\section*{Response of manganese carbonyl clusters to the CO pressure}

\subsection*{The question}

A manganese film in a deposition chamber is in equilibrium with a gas of CO, the mononuclear carbonyl $\mathrm{Mn(CO)_5}$ (the monomer) and the cluster $\mathrm{Mn_2(CO)_{10}}$. If the CO pressure is raised, does the gas become richer or poorer in clusters? The answer depends on what is held fixed and on how many CO ligands the cluster carries per metal atom. To separate these two influences, we include in the model a second cluster with one ligand fewer, $\mathrm{Mn_2(CO)_9}$.

Starting each time from the same reference state, predict the sign and size of the change in the three carbonyl pressures when
\begin{enumerate}
\item the CO pressure is multiplied by 1.5 with the film present;
\item the CO pressure is multiplied by 1.5 with the film removed and the monomer pressure held fixed;
\item the CO pressure is multiplied by 0.8 with the film removed and the monomer pressure held fixed;
\item the CO pressure is multiplied by 1.5 with the film removed and the amount of manganese in the gas held fixed;
\item the film is replaced by an alloy with a manganese activity of 0.5, at unchanged CO pressure.
\end{enumerate}

\subsection*{Premises and reference state}

The gases are ideal and the temperature stays at $T=400$ K. The symbol $p$ denotes the partial pressure of CO. It is set by an external supply that delivers or takes up whatever CO the reactions require. The standard pressure is $p^\circ=100$ kPa. The metal activity $a$ is referred to the pure solid, whose chemical potential is taken to be independent of pressure, so that $a=1$ in equilibrium with the pure film. The film, when present, is thick enough not to be used up. The carbonyls are in equilibrium with one another in every state considered. The model contains no carbide, oxide, free carbon or condensed carbonyl.

We label each carbonyl pressure by the number of ligands: $p_5$, $p_{10}$ and $p_9$. An asterisk marks the reference state, which is the pure film under $p^*=50$ kPa of CO. For this state we assume $p_5^*=2$ Pa, $p_{10}^*=10$ Pa and $p_9^*=1$ Pa. These three assumed values fix the equilibrium constants, so the pressures calculated below belong to the model and are not data on manganese.

\subsection*{The two pressure laws}

Consider a metal M with a monomer $\mathrm{M(CO)}_n$ and a cluster $\mathrm{M}_m(\mathrm{CO})_q$, where $m\geq2$. Their formation reactions are
\begin{equation}
\mathrm{M(s)}+n\,\mathrm{CO}\rightleftharpoons\mathrm{M(CO)}_n,
\qquad
m\,\mathrm{M(s)}+q\,\mathrm{CO}\rightleftharpoons\mathrm{M}_m(\mathrm{CO})_q .
\end{equation}
At equilibrium $\mu_n=\mu_{\mathrm M}+n\mu_{\mathrm{CO}}$ and $\mu_q=m\mu_{\mathrm M}+q\mu_{\mathrm{CO}}$. Insert $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for each gas and $\mu_{\mathrm M}=\mu_{\mathrm M}^\circ+RT\ln a$ for the metal. This gives
\begin{equation}\label{eq:formation}
\frac{p_n}{p^\circ}=K_n\,a\left(\frac{p}{p^\circ}\right)^{n},
\qquad
\frac{p_q}{p^\circ}=K_q\,a^{m}\left(\frac{p}{p^\circ}\right)^{q},
\end{equation}
where each $K=\exp(-\Delta G^\circ/RT)$ contains the standard Gibbs energy of the corresponding formation reaction.

\paragraph{Over pure metal.} With $a=1$, division of the two expressions yields
\begin{equation}\label{eq:metal}
\frac{p_q}{p_n}=\frac{K_q}{K_n}\left(\frac{p}{p^\circ}\right)^{q-n}.
\end{equation}

\paragraph{At fixed monomer pressure.} Over pure metal, $T$ and $p$ already determine $p_n$. To hold $p_n$ constant while $p$ varies we must therefore give up $a=1$, for instance by removing the solid. The first relation in \eqref{eq:formation} then defines the metal activity of the gas. The second remains valid because the gas reaction
\begin{equation}\label{eq:gas}
m\,\mathrm{M(CO)}_n\rightleftharpoons\mathrm{M}_m(\mathrm{CO})_q+(mn-q)\,\mathrm{CO}
\end{equation}
is at equilibrium: $\mu_q=m\mu_n-(mn-q)\mu_{\mathrm{CO}}=m\mu_{\mathrm M}+q\mu_{\mathrm{CO}}$. Eliminating $a$ from \eqref{eq:formation} gives
\begin{equation}\label{eq:fixed}
\frac{p_q}{p^\circ}=\frac{K_q}{K_n^{\,m}}\left(\frac{p_n}{p^\circ}\right)^{m}\left(\frac{p}{p^\circ}\right)^{q-mn}.
\end{equation}
At fixed $p_n$ the cluster pressure, and with it the ratio $p_q/p_n$, varies as $p^{\,q-mn}$.

\paragraph{Why the exponents differ.} For an arbitrary change at constant temperature, \eqref{eq:formation} implies
\begin{equation}\label{eq:slope}
\frac{d\ln(p_q/p_n)}{d\ln p}=(q-n)+(m-1)\,\frac{d\ln a}{d\ln p}.
\end{equation}
Over pure metal the last term vanishes. At fixed monomer pressure $a\propto p^{-n}$, and the last term subtracts $(m-1)n$. CO thus favours the cluster in the first case and suppresses it in the second when
\begin{equation}\label{eq:window}
n<q<mn ,
\end{equation}
that is, when the cluster has more ligands per molecule than the monomer but fewer per metal atom. For $\mathrm{Mn_2(CO)_9}$ the two exponents are $+4$ and $-1$, and the effects are opposite. For $\mathrm{Mn_2(CO)_{10}}$ they are $+5$ and $0$: this cluster lies on the boundary $q=mn$, where the second effect vanishes.

\paragraph{Working equations.} With $s=p/p^*$, dividing \eqref{eq:formation} by its reference values gives
\begin{equation}\label{eq:work}
p_5=p_5^*\,a\,s^{5},\qquad
p_{10}=p_{10}^*\,a^2s^{10},\qquad
p_9=p_9^*\,a^2s^{9}.
\end{equation}
We measure the amount $N$ of manganese in a gas volume $V$ by
\begin{equation}\label{eq:content}
P=\frac{NRT}{V}=p_5+2p_{10}+2p_9 ,
\end{equation}
which has the reference value $P^*=24$ Pa. The molar Gibbs energy for transferring manganese from the gas to the pure solid is
\begin{equation}\label{eq:drive}
\Delta G_{\mathrm{dep}}=\mu_{\mathrm M}^\circ-\mu_{\mathrm M}=-RT\ln a .
\end{equation}
A gas with $a>1$ can deposit the metal, and a gas with $a<1$ can etch it.

\subsection*{Change 1: more CO over the film}

\paragraph{Reasoning.} The film can supply the second metal atom of a cluster, through
\begin{equation}
\mathrm{Mn(CO)_5}+\mathrm{Mn(s)}+5\,\mathrm{CO}\rightleftharpoons\mathrm{Mn_2(CO)_{10}} .
\end{equation}
This reaction consumes five CO molecules, and the corresponding one for $\mathrm{Mn_2(CO)_9}$ consumes four. More CO therefore shifts the gas toward both clusters. All three carbonyl pressures should rise, and by \eqref{eq:metal} the two cluster-to-monomer ratios should grow as $s^5$ and $s^4$.

\paragraph{Calculation.} With $a=1$ and $s=1.5$, \eqref{eq:work} gives $p_5=15.2$ Pa, $p_{10}=577$ Pa and $p_9=38.4$ Pa. The ratio $p_{10}/p_5$ is multiplied by 7.59 and $p_9/p_5$ by 5.06. The manganese content $P$ grows by a factor of 51.9, at the expense of the film.

The same law locates the CO pressure $p_\times$ at which $\mathrm{Mn_2(CO)_{10}}$ and the monomer are equally abundant. Setting $(p_{10}^*/p_5^*)s^5=1$ gives
\begin{equation}
p_\times=p^*\left(\frac{p_5^*}{p_{10}^*}\right)^{1/5},
\end{equation}
or 36.2 kPa. Below this pressure the monomer is the more abundant of the two over the film.

\subsection*{Change 2: more CO at fixed monomer pressure}

\paragraph{Reasoning.} Both metal atoms of a cluster must now come from monomers, by reaction \eqref{eq:gas}. Joining two monomers into $\mathrm{Mn_2(CO)_{10}}$ neither consumes nor releases CO, so $p_{10}$ should not respond. Joining them into $\mathrm{Mn_2(CO)_9}$ releases one CO, so $p_9$ should fall as $1/s$. The monomer pressure is now below the value that the film would sustain at the new CO pressure, so the gas should be undersaturated in metal.

\paragraph{Calculation.} Constant $p_5$ requires $a=s^{-5}=0.132$. Equation \eqref{eq:fixed} gives $p_{10}=10$ Pa, the reference value, and $p_9=0.667$ Pa, a fall of 33.3 per cent. In terms of \eqref{eq:work}, the factor $a^2=s^{-10}$ cancels the factor $s^{10}$ of the first cluster and outweighs the factor $s^9$ of the second. From \eqref{eq:drive}, $\Delta G_{\mathrm{dep}}=6.74$ kJ/mol. The sign is positive, so etching is the favoured direction for a manganese film placed in this gas.

\subsection*{Change 3: less CO at fixed monomer pressure}

\paragraph{Reasoning.} The exponents are those of change 2, but now $s<1$. We expect no change in $p_{10}$, a rise in $p_9$ and an activity above one. The gas is then supersaturated, and we suppose at first that solid manganese does not nucleate. If the film is put back, metal should deposit until $a=1$, and the cluster-to-monomer ratios should end below their reference values, as \eqref{eq:metal} requires.

\paragraph{Calculation.} For $s=0.8$ we find $p_{10}=10$ Pa, $p_9=1.25$ Pa and $a=3.05$, so that $\Delta G_{\mathrm{dep}}=-3.71$ kJ/mol.

Now shut off the monomer supply and put the film back, keeping the volume and the lowered CO pressure constant. Equation \eqref{eq:work} with $a=1$ gives $p_5=0.655$ Pa, $p_{10}=1.07$ Pa and $p_9=0.134$ Pa. The content $P$ drops from 24.5 Pa to 3.07 Pa, which means that 87.5 per cent of the gaseous manganese is deposited. The ratio $p_9/p_5$, which had risen from 0.500 to 0.625, ends at 0.205.

\subsection*{Change 4: more CO at fixed manganese content}

\paragraph{Reasoning.} In a fixed volume without solid, $P$ is conserved. Added CO converts $\mathrm{Mn_2(CO)_9}$ into $\mathrm{Mn_2(CO)_{10}}$, and part of the latter dissociates to maintain $p_{10}\propto p_5^2$. Hence $p_9$ should fall while $p_{10}$ and $p_5$ rise. The size of the rise is limited by the manganese initially stored in $\mathrm{Mn_2(CO)_9}$.

To estimate it, let $\eta=d\ln p_5/d\ln p$. By \eqref{eq:fixed}, the logarithmic slopes of $p_{10}$ and $p_9$ are $2\eta$ and $2\eta-1$. Differentiating \eqref{eq:content} at constant $P$ gives $\eta p_5+4\eta p_{10}+2(2\eta-1)p_9=0$, or
\begin{equation}\label{eq:eta}
\eta=\frac{2p_9}{p_5+4p_{10}+4p_9}.
\end{equation}
Since $0<\eta<1/2$, the three predicted signs follow. In the reference state $\eta=0.0435$. Holding this slope constant gives an estimated rise in $p_5$ of 1.78 per cent.

\paragraph{Calculation.} Put $y=p_5/p_5^*$. Then $p_{10}=p_{10}^*y^2$ and $p_9=p_9^*y^2/s$, and the manganese balance becomes
\begin{equation}
p_5^*\,y+2\left(p_{10}^*+\frac{p_9^*}{s}\right)y^2=P^* .
\end{equation}
Its positive root is
\begin{equation}
y=\frac{2P^*}{p_5^*+\sqrt{(p_5^*)^2+8\,(p_{10}^*+p_9^*/s)\,P^*}} .
\end{equation}
For $s=1.5$, $p_5$ rises by 1.48 per cent and $p_{10}$ by 2.99 per cent, while $p_9$ falls by 31.3 per cent. The activity is $a=y\,s^{-5}=0.134$, so no metal can deposit. The estimate was too high because $\eta$ decreases along the way: both $p_5/p_9$ and $p_{10}/p_9$ grow with $s$, which lowers \eqref{eq:eta}. In a model containing just $\mathrm{Mn(CO)_5}$ and $\mathrm{Mn_2(CO)_{10}}$, $\eta$ is zero and neither pressure responds.

\subsection*{Change 5: an alloy in place of the pure film}

\paragraph{Reasoning.} Let the other component of the alloy form no carbonyl, and let the alloy maintain its manganese activity. The monomer contains one metal atom and each cluster two. At constant CO pressure, $p_5$ should therefore fall in proportion to $a$ and both cluster pressures in proportion to $a^2$. If the CO pressure is afterwards raised until $p_5$ regains its reference value, \eqref{eq:fixed} predicts that $p_{10}$ recovers fully and $p_9$ falls short.

\paragraph{Calculation.} With $a=0.5$ and $s=1$, \eqref{eq:work} gives $p_5=1$ Pa, $p_{10}=2.50$ Pa and $p_9=0.250$ Pa. Both cluster-to-monomer ratios are multiplied by 0.5. Restoring the monomer pressure takes $s=a^{-1/5}=1.15$, which is a CO pressure of 57.4 kPa. There $p_{10}=10$ Pa and $p_9=0.871$ Pa. The fixed-monomer law thus also applies with a solid present, provided that the activity of the solid varies as $p^{-n}$.

\subsection*{The responses compared}

The table lists the state reached in each change, before the film is put back in change 3 and before the CO pressure is raised in change 5.

\begin{center}
\begin{tabular}{llccccc}
\hline
Change & Held fixed & $s$ & $a$ & $p_5$ (Pa) & $p_{10}/p_5$ & $p_9/p_5$ \\
\hline
none & reference & 1 & 1 & 2 & 5 & 0.500 \\
1 & $a$ & 1.5 & 1 & 15.2 & 38.0 & 2.53 \\
2 & $p_5$ & 1.5 & 0.132 & 2 & 5 & 0.333 \\
3 & $p_5$ & 0.8 & 3.05 & 2 & 5 & 0.625 \\
4 & $P$ & 1.5 & 0.134 & 2.03 & 5.07 & 0.338 \\
5 & $p$ & 1 & 0.5 & 1 & 2.50 & 0.250 \\
\hline
\end{tabular}
\end{center}

Changes 1 and 2 end at the same temperature and CO pressure and differ in the metal activity, which enters through the last term of \eqref{eq:slope}. For $\mathrm{Mn_2(CO)_9}$, which satisfies \eqref{eq:window}, that term turns a rise of the cluster-to-monomer ratio into a fall. For $\mathrm{Mn_2(CO)_{10}}$ it turns a rise into no change. The factors by which the ratios change in these two cases, $s^{q-n}$ and $s^{q-mn}$, follow from the stoichiometry and are independent of the assumed reference pressures.

The cluster-to-monomer ratios $p_{10}/p_5$ and $p_9/p_5$ are plotted against $s$ on logarithmic axes at $T=400$ K, both over the pure film ($a=1$) and at the fixed monomer pressure $p_5=2$ Pa. Over the film they rise with slopes $+5$ and $+4$, whereas at fixed $p_5$ the slopes are $0$ and $-1$. The two lines of each cluster cross at the reference state, $s=1$; the gas at fixed $p_5$ is supersaturated in metal to the left of this point and undersaturated to the right.

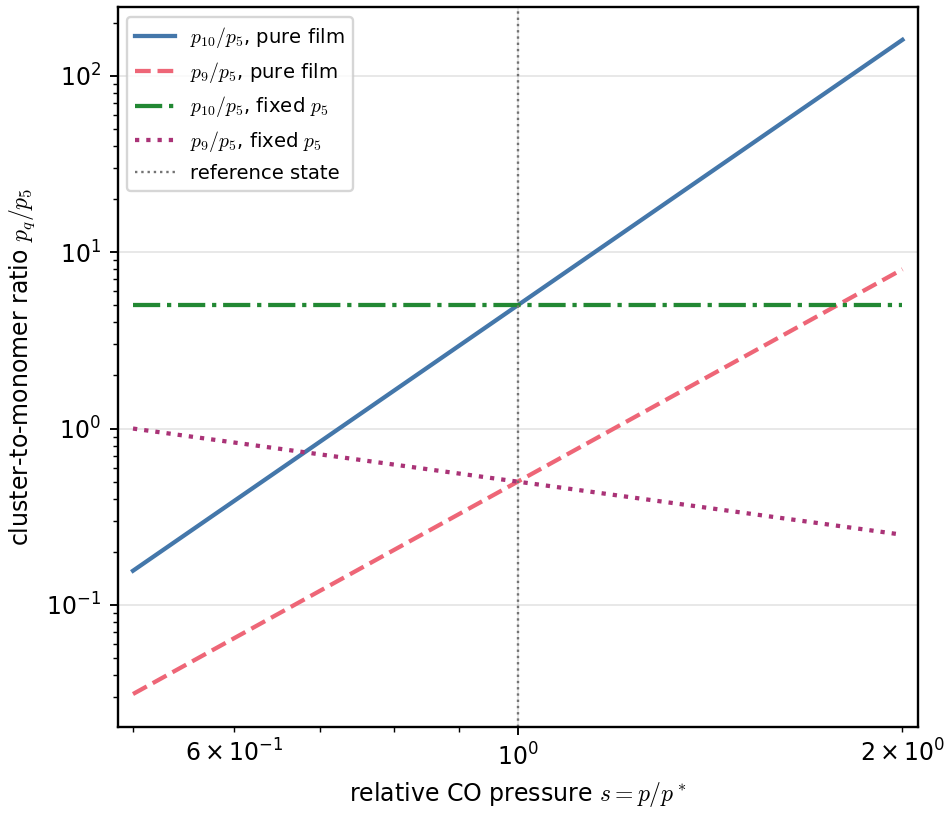

